\section*{Comments on the hole barrier of a depleted Schottky--p--n diode}

\subsection*{Comment 1. On the sign of $U$ and the shape of the potential}

\textbf{Problem.} A metal touches an n-layer of thickness $d$ with donor density $N$, and the far side of the layer touches p$^+$ material. Find how the potential difference $U$ across the layer depends on the applied voltage, and find the potential inside the layer.

\textbf{Solution.} Let $s$ be the distance from the p$^+$ edge, so that the metal contact lies at $s=d$. The potential $\phi(s)$ is the electrostatic potential in the semiconductor, with $\phi(0)=0$ and $\phi(d)=U$. Thus ``metal potential'' means the potential of the semiconductor at the metal contact. The applied voltage $V$ is positive when the p$^+$ side is positive with respect to the metal.

At the contact the Fermi level of the metal lies a fixed energy $\Phi_p$ above the valence band edge. In the neutral p$^+$ material the Fermi level lies a fixed energy $\zeta$ above that edge. Both energies are taken as independent of bias. The voltage $V$ lowers the p$^+$ Fermi level by $qV$ relative to that of the metal, where $q>0$ is the elementary charge. The potential energy of a hole at the valence band edge therefore exceeds its value in the p$^+$ material by $\Phi_p-\zeta-qV$ at the contact. This energy equals $qU$, hence
\begin{equation}
U=U_0-V,\qquad U_0=\frac{\Phi_p-\zeta}{q}.
\end{equation}

Three premises fix the potential: every donor carries one positive charge, the charge of mobile carriers in the layer is set to zero, and the potential drop inside the p$^+$ material is set to zero. Comment 6 lifts the third premise. With the permittivity $\varepsilon$, Poisson's equation reads
\begin{equation}
\frac{d^2\phi}{ds^2}=-\frac{qN}{\varepsilon}.
\end{equation}
Two integrations with the two boundary values give
\begin{equation}
\phi(s)=\frac{qN}{2\varepsilon}\,s(d-s)+U\frac{s}{d}.
\end{equation}
With $t=s/d$ and
\begin{equation}
V_0=\frac{qNd^2}{2\varepsilon}
\end{equation}
this becomes
\begin{equation}
\phi=V_0\,t(1-t)+U\,t .
\end{equation}
The first term is the potential of the donors between two contacts at equal potential. Its largest value is $V_0/4$, at $t=1/2$. The second term is the linear potential of a layer without donors.

\subsection*{Comment 2. On where the barrier stands}

\textbf{Problem.} Find the height of the barrier that a hole from the p$^+$ side must climb, and the range of $U$ in which the top lies inside the layer.

\textbf{Solution.} A hole at rest has the potential energy $q\phi$, so its barrier is the maximum of $\phi$ and not the value of $\phi$ at the metal. The slope is
\begin{equation}
\frac{d\phi}{dt}=V_0(1-2t)+U ,
\end{equation}
and it vanishes at
\begin{equation}
t^*=\frac{V_0+U}{2V_0}.
\end{equation}
The second derivative is $-2V_0<0$, so this point is a maximum. It lies between $t=0$ and $t=1$ when $-V_0<U<V_0$, which is the condition $|U|<V_0$.

The slope condition gives $U=V_0(2t^*-1)$. Insertion into the potential yields
\begin{equation}
\phi_B=V_0t^*(1-t^*)+V_0(2t^*-1)t^*=V_0\,t^{*2},
\end{equation}
and therefore
\begin{equation}
\phi_B=\frac{(V_0+U)^2}{4V_0},\qquad |U|<V_0 .
\end{equation}
Here $\phi_B$ is in volts and $q\phi_B$ is the barrier energy, counted from the valence band edge of the p$^+$ material. Counted from the p$^+$ Fermi level, the barrier energy is $q\phi_B+\zeta$.

Outside the range the maximum sits at an edge. For $U\ge V_0$ the potential rises all the way to the metal and the barrier is $U$. For $U\le -V_0$ it falls all the way from the p$^+$ edge and the barrier is zero. The three expressions join without a jump: the formula gives $V_0$ at $U=V_0$ and zero at $U=-V_0$.

Seen from the metal contact, the top has the height
\begin{equation}
\phi_B-U=\frac{(V_0-U)^2}{4V_0}=V_0(1-t^*)^2 .
\end{equation}

\subsection*{Comment 3. On the step from a barrier to a current}

\textbf{Problem.} Holes of density $p_0$ and mass $m$ in the p$^+$ material obey Boltzmann statistics. They cross the layer without collisions and without tunnelling, and they carry the whole current. Find the current density at the temperature $T$.

\textbf{Solution.} Let $v$ be the velocity component toward the metal. A hole passes the top if $mv^2/2>q\phi_B$. The current density of the holes that leave the p$^+$ material and pass is
\begin{equation}
J_+=q p_0\int_{\sqrt{2q\phi_B/m}}^{\infty} v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv .
\end{equation}
The substitution $w=mv^2/2$ turns $v\,dv$ into $dw/m$, and the integral gives
\begin{equation}
J_+=K\,e^{-q\phi_B/(k_BT)},\qquad K=q p_0\sqrt{\frac{k_BT}{2\pi m}} .
\end{equation}
The factor $K$ does not depend on $V$.

Holes also start from the metal contact, where they meet the barrier $\phi_B-U$. Their current density has the form
\begin{equation}
J_-=K_m\,e^{-q(\phi_B-U)/(k_BT)} ,
\end{equation}
with $K_m$ independent of bias because $\Phi_p$ is. At $V=0$ the two currents cancel and $U=U_0$, so $K_m=K e^{-qU_0/(k_BT)}$. Since $U_0-U=V$, it follows that $J_-=J_+e^{-qV/(k_BT)}$. The net current density is
\begin{equation}
J=K\,e^{-q\phi_B/(k_BT)}\left(1-e^{-qV/(k_BT)}\right).
\end{equation}
The bias enters twice: through the difference of the two Fermi levels in the bracket, and through the height of the top in the exponential in front.

\subsection*{Comment 4. On what the ideality factor measures}

\textbf{Problem.} Define the ideality factor by the slope of the current with the bracket divided out,
\begin{equation}
\frac1n=\frac{k_BT}{q}\,\frac{d}{dV}\ln\frac{J}{1-e^{-qV/(k_BT)}} .
\end{equation}
Find $n$, and explain its value by the position of the top.

\textbf{Solution.} The quotient under the logarithm is $J_+$. Its slope gives $1/n=-d\phi_B/dV$. Because $dU/dV=-1$,
\begin{equation}
\frac1n=\frac{d\phi_B}{dU}=\frac{V_0+U}{2V_0},
\qquad
n=\frac{2V_0}{V_0+U},\qquad |U|<V_0 .
\end{equation}
Comparison with $t^*$ shows that
\begin{equation}
n=\frac1{t^*}=\frac{d}{s^*},
\end{equation}
where $s^*=t^*d$ is the distance of the top from the p$^+$ edge.

The same result follows without the formula for $\phi_B$. A small change $\delta U$ changes the potential at fixed $t$ by $t\,\delta U$. The top also shifts, but the slope vanishes there, so the shift contributes nothing in first order. The barrier changes by $t^*\delta U$. Thus $1/n$ is the share of the applied voltage that acts at the top. Since $t^*<1$ inside the range, $n>1$ there.

Elimination of $U$ between $\phi_B=V_0t^{*2}$ and $n=1/t^*$ gives
\begin{equation}
n=\sqrt{\frac{V_0}{\phi_B}} ,
\end{equation}
so that a lower barrier goes with a larger ideality factor in a given layer.

If the bracket is not divided out, the slope of $\ln J$ at $V>0$ is
\begin{equation}
\frac{k_BT}{q}\frac{d\ln J}{dV}=\frac1n+\frac{1}{e^{qV/(k_BT)}-1}.
\end{equation}
The last term comes from the holes that start at the metal. It is positive, so the slope of the raw current yields an ideality factor that is too small.

\subsection*{Comment 5. On a straight line drawn through a curved plot}

\textbf{Problem.} The ideality factor is read from two voltages $V_1<V_2$ as if it were constant. Find what this reading means, and find the error of an extrapolation with constant $n$. Both voltages keep $|U|<V_0$.

\textbf{Solution.} The barrier is quadratic in $V$. For a step $\Delta$ from the voltage $V$,
\begin{equation}
\phi_B(V+\Delta)=\phi_B(V)-\frac{\Delta}{n(V)}+\frac{\Delta^2}{4V_0}.
\end{equation}
The mean slope of a quadratic function over an interval equals its slope at the midpoint, hence
\begin{equation}
\frac{\phi_B(V_1)-\phi_B(V_2)}{V_2-V_1}=\frac{1}{n\!\left(\tfrac{V_1+V_2}{2}\right)} .
\end{equation}
The two-point reading, taken on $J_+$, is the ideality factor at the middle voltage.

An extrapolation from $V$ with constant $n(V)$ drops the quadratic term. It overstates $J_+$ at $V+\Delta$ by the factor
\begin{equation}
\exp\!\left(\frac{q\Delta^2}{4V_0k_BT}\right).
\end{equation}

The curvature also carries information. From the formula for $1/n$,
\begin{equation}
\frac1{n(V_1)}-\frac1{n(V_2)}=\frac{V_2-V_1}{2V_0},
\end{equation}
so two local ideality factors determine $V_0$. One of them then gives $U_0=V+V_0(2/n-1)$.

\subsection*{Comment 6. On the potential drop inside the p$^+$ material}

\textbf{Problem.} Let the p$^+$ material have the finite acceptor density $N_A$ and the same permittivity. Its space charge fills a width $w$ with a sharp edge, and all acceptors there are charged. Find the barrier and the ideality factor for $r=N/N_A$, with $U$ now counted from the neutral p$^+$ interior.

\textbf{Solution.} The field vanishes at the top and in the neutral interior. By Gauss's law the charge between these two places is zero, so $Ns^*=N_Aw$ and $w=rs^*$. The potential rises by $qN_Aw^2/(2\varepsilon)$ in the p$^+$ material and by $qNs^{*2}/(2\varepsilon)$ in the layer. With $t=s^*/d$ the sum is
\begin{equation}
\phi_B=(1+r)V_0t^2 .
\end{equation}
From the top to the metal the potential falls by $V_0(1-t)^2$. The difference of the two is $U$:
\begin{equation}
\frac{U}{V_0}=(1+r)t^2-(1-t)^2=rt^2+2t-1 .
\end{equation}
The positive root is
\begin{equation}
t=\frac{g}{1+\sqrt{1+rg}},\qquad g=1+\frac{U}{V_0}.
\end{equation}
The top lies inside the layer for $0<t<1$, that is, for $-V_0<U<(1+r)V_0$. Differentiation of $\phi_B$ and $U$ with respect to $t$ gives
\begin{equation}
\frac1n=\frac{d\phi_B/dt}{dU/dt}=\frac{(1+r)t}{1+rt}.
\end{equation}
For $r\to0$ these expressions return $t=(V_0+U)/(2V_0)$ and the results of Comments 2 and 4. To first order in $r$,
\begin{equation}
\phi_B\approx\frac{(V_0+U)^2}{4V_0}\left[1+\frac{r}{2}\left(1-\frac{U}{V_0}\right)\right].
\end{equation}
At fixed $U$ with $|U|<V_0$, the space charge of the acceptors raises the barrier in this order.

\subsection*{Comment 7. On a diamond layer with phosphorus donors}

\textbf{Problem.} A diamond diode has a depleted n-layer of thickness 50 nm with 8 × 10¹⁷ cm$^{-3}$ phosphorus donors, at 300 K. The model uses an assumed relative permittivity of 5.7 and an assumed zero-bias difference $U_0$ of 2 V. Find the hole barrier and the ideality factor at 0, 1, 2 and 3 V, and test the neglect of the p$^+$ drop for an assumed acceptor density of 10²⁰ cm$^{-3}$.

\textbf{Solution.} The donor charge gives
\begin{equation}
V_0=\frac{qNd^2}{2\varepsilon}=3.17\ \mathrm{V}.
\end{equation}
Since $U_0<V_0$, the top lies inside the layer at zero bias. It stays inside for reverse voltages of magnitude below $V_0-U_0$, which is 1.17 V, and for forward voltages below $V_0+U_0$, which is 5.17 V. All four voltages lie in this range. The formulas for $s^*$, $\phi_B$ and $n$ then give:

\begin{center}
\begin{tabular}{cccc}
$V$ (V) & $s^*$ (nm) & $\phi_B$ (V) & $n$ \\ \hline
0 & 40.8 & 2.11 & 1.23 \\
1 & 32.9 & 1.37 & 1.52 \\
2 & 25 & 0.794 & 2 \\
3 & 17.1 & 0.372 & 2.92
\end{tabular}
\end{center}

Forward bias moves the top toward the p$^+$ edge, where a smaller share of the voltage acts on it. The ideality factor therefore rises along the table. At 2 V the difference $U$ vanishes, the top stands in the middle of the layer, and $n=2$ with $\phi_B=V_0/4$.

The shift of the top toward the p$^+$ edge under forward bias is seen in the potential $\phi(s)$, plotted here at 0, 1 and 3 V for the layer of 50 nm with 8 × 10¹⁷ cm$^{-3}$ donors, a relative permittivity of 5.7 and $U_0$ = 2 V. Each curve has its maximum where it meets the parabola $V_0(s/d)^2$, which is the relation $\phi_B=V_0t^{*2}$, so the barrier becomes lower as its top approaches the p$^+$ edge.

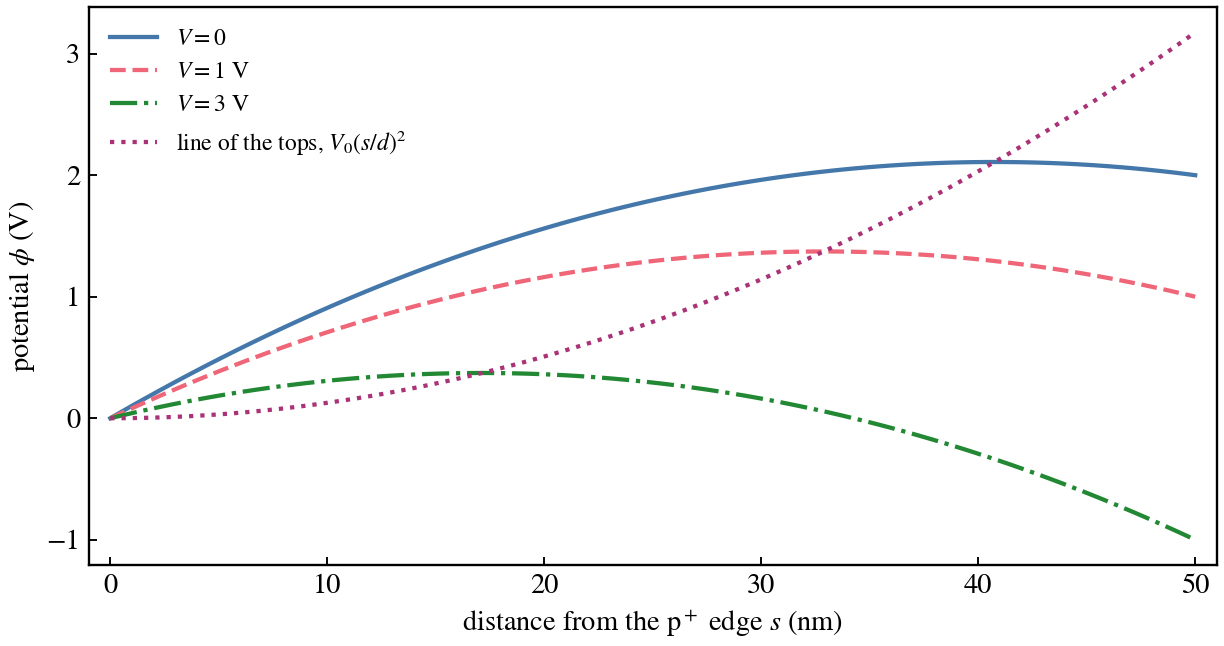

The two-point reading between 0 and 2 V gives an ideality factor of 1.52, which is the table value at the middle voltage of 1 V. An extrapolation with this constant value from 1 V to 2 V overstates $J_+$ by a factor of 21.0.

The thickness decides whether the top is inside the layer at zero bias. The condition $V_0>U_0$ reads
\begin{equation}
d>\sqrt{\frac{2\varepsilon U_0}{qN}} ,
\end{equation}
and the right side is 39.7 nm for the model. A thinner layer with the same donor density and the same $U_0$ has its barrier top at the metal at zero bias, with the height $U_0$.

With the finite acceptor density, $r$ is 0.00800. At zero bias the formulas of Comment 6 give a barrier of 2.112 V instead of 2.109 V, and an ideality factor of 1.229 instead of 1.227. The barrier of the model rises by 3.12 mV through the drop in the p$^+$ material.